\section*{Bending radius of silicon from neutron section fringes}

\subsection*{Problem}
A free silicon wedge is bent by a uniform temperature gradient $g$ along $x$. Its entrance face is $z=0$ and its thickness varies along $y$. Thermal neutrons with $\lambda=0.18$~nm enter through a narrow slit along the $y$ axis. They are reflected in symmetric Laue geometry at $\theta=28^\circ$, with $\mathbf h$ along $x$ and $|\mathbf h|=1/d=2\sin\theta/\lambda$.

Counted from the thin end, the $n$th minimum of the reflected intensity at $x=0$ occurs at thickness $t_n$. The readings, made up for this exercise, are $t_{10}=0.735$~mm, $t_{20}=1.408$~mm and $t_{30}=1.990$~mm, with independent standard errors $\sigma=0.002$~mm. Find the coupling constant $\kappa$ and the bending radius $R$.

\subsection*{Forward model}
Assume two beams with slowly varying amplitudes, no absorption, spin-independent scattering ($C=1$), and uniform $\kappa$ and mean potential. The carrier waves $e^{i\mathbf k\cdot\mathbf r}$ satisfy the refraction-corrected Bragg condition. Let $\chi_{\pm h}$ be the Fourier coefficients of $-V/E$ (potential over neutron energy), made positive by the choice of origin. The Takagi--Taupin equations are
\begin{equation}
\partial_0\psi_0=i\kappa e^{i\phi}\psi_h,\qquad
\partial_h\psi_h=i\kappa e^{-i\phi}\psi_0,
\end{equation}
with $\kappa=\pi\sqrt{\chi_h\chi_{-h}}/\lambda$ and $\phi=2\pi\mathbf h\cdot\mathbf u$. The derivatives refer to the beam coordinates, defined by $x=(s_h-s_0)\sin\theta$ and $z=(s_0+s_h)\cos\theta$.

For a constant expansion coefficient $\alpha$, the stress-free displacement is $\mathbf u=(x^2-y^2-z^2,\,2xy,\,2xz)/2R$, where $1/R=\alpha g$. Terms of $\phi$ lacking $s_0$ or $s_h$ can be absorbed into the phases of the amplitudes, leaving
\begin{equation}
\phi=Bs_0s_h,\qquad B=-\frac{2\pi}{Rd}.
\end{equation}

The incident wave $\psi_0=\delta(s_h)$ produces $\psi_h=i\kappa G$ for $s_0,s_h>0$, with $G=1$ on both edges. Eliminating $\psi_0$ gives
\begin{equation}
\partial_0\partial_hG+iBs_h\,\partial_hG+\kappa^2G=0.
\end{equation}
In the variable $-iBs_0s_h$ this is Kummer's equation, so the Riemann--Green function is
\begin{equation}
G={}_1F_1(-i\kappa^2/B;\,1;\,-iBs_0s_h).
\end{equation}
For $B\to0$ its series becomes $J_0(2\kappa\sqrt{s_0s_h})$. Reversing $B$ conjugates $G$, so the intensity leaves the sign of the bending undetermined; below we take $B,R,g$ as magnitudes.

\subsection*{Inversion}
At $x=0$ and thickness $t$, set $\tau=\kappa t/(2\cos\theta)$ and $b=B/\kappa^2$. The minima $\tau_n(b)$ are the zeros at which
\begin{equation}
\frac{d|G|^2}{d\tau}=-4\tau\,\mathrm{Re}\left[G^*\,{}_1F_1(1-i/b;\,2;\,-ib\tau^2)\right]
\end{equation}
turns positive. The ratio $t_{30}/t_{10}=\tau_{30}/\tau_{10}=2.707$ depends on $\kappa$ and $B$ only through $b$. Solving for $b$ by the secant method, from the trial values $b=0.05$ and $0.0505$, gives $b=0.0503$ and $\tau_{10}=14.97$, hence
\begin{equation}
\kappa=\frac{2\tau_{10}\cos\theta}{t_{10}}=36.0~\mathrm{mm}^{-1},\qquad
B=b\kappa^2=65.1~\mathrm{mm}^{-2}.
\end{equation}
Thus $R=504$~m. The compiled value $\alpha=2.6$~ppm/K (293~K, Kaye and Laby) gives $g=7.6$~K/cm.

The model predicts $t_{20}=1.409$~mm, within $\sigma$ of the unused reading. An unbent crystal with the same $\kappa$ would have $t_{30}=2.295$~mm: bending contracts the fringes.

This contraction is seen in the plot of $t_n$ against $n$ at fixed $\kappa=36.0~\mathrm{mm}^{-1}$, for $b=0.0503$ and for the unbent crystal, $b=0$. The curves use the asymptotic condition $\int_0^{\tau_n}\sqrt{4+b^2\tau^2}\,d\tau=(n-\tfrac14)\pi$, which closely reproduces the exact minima at $n=10$, $20$ and $30$. The unbent minima are evenly spaced, whereas the bent curve passes through the three readings and falls below the straight line by only 0.017~mm at $n=10$ but by 0.30~mm at $n=30$.

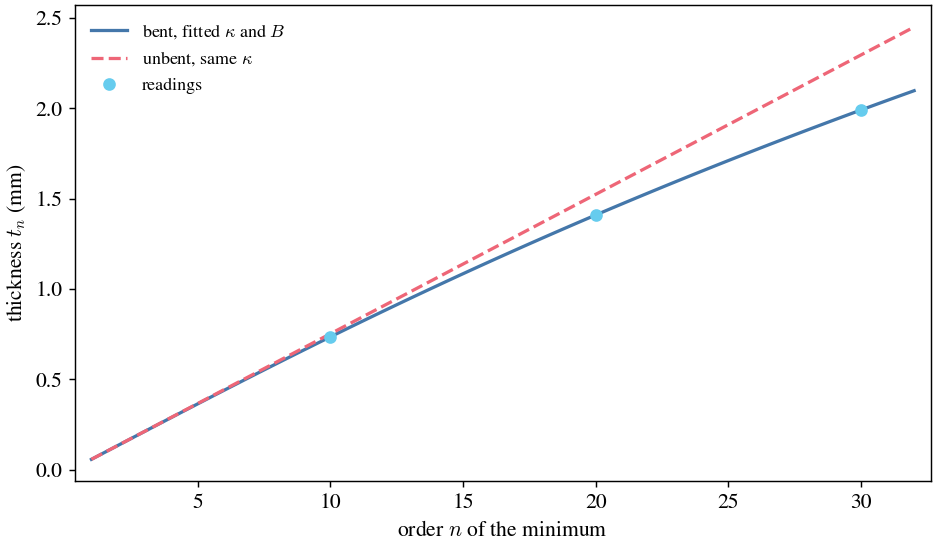

\subsection*{Error propagation}
Treat $\lambda$, $\theta$ and $\alpha$ as error-free. Define $\epsilon_n=\delta t_n/t_n$ and $p_n=d\ln\tau_n/d\ln b$; numerical differentiation gives $p_{10}=-0.0426$ and $p_{30}=-0.193$. Linearising $t_n=2\tau_n\cos\theta/\kappa$ yields $\epsilon_n=p_n\,\delta\ln b-\delta\ln\kappa$. With $\delta\ln B=\delta\ln b+2\,\delta\ln\kappa$, the two readings give
\begin{equation}
\delta\ln\kappa=\frac{p_{10}\epsilon_{30}-p_{30}\epsilon_{10}}{p_{30}-p_{10}},\qquad
\delta\ln B=\frac{(1+2p_{10})\epsilon_{30}-(1+2p_{30})\epsilon_{10}}{p_{30}-p_{10}}.
\end{equation}
The independent $\epsilon_n$ have standard deviations $\sigma/t_n$, so their contributions add in quadrature. The relative standard errors are 0.35\% for $\kappa$ and 1.3\% for $B$, $R$ and $g$. In both cases $t_{10}$ contributes more than $t_{30}$.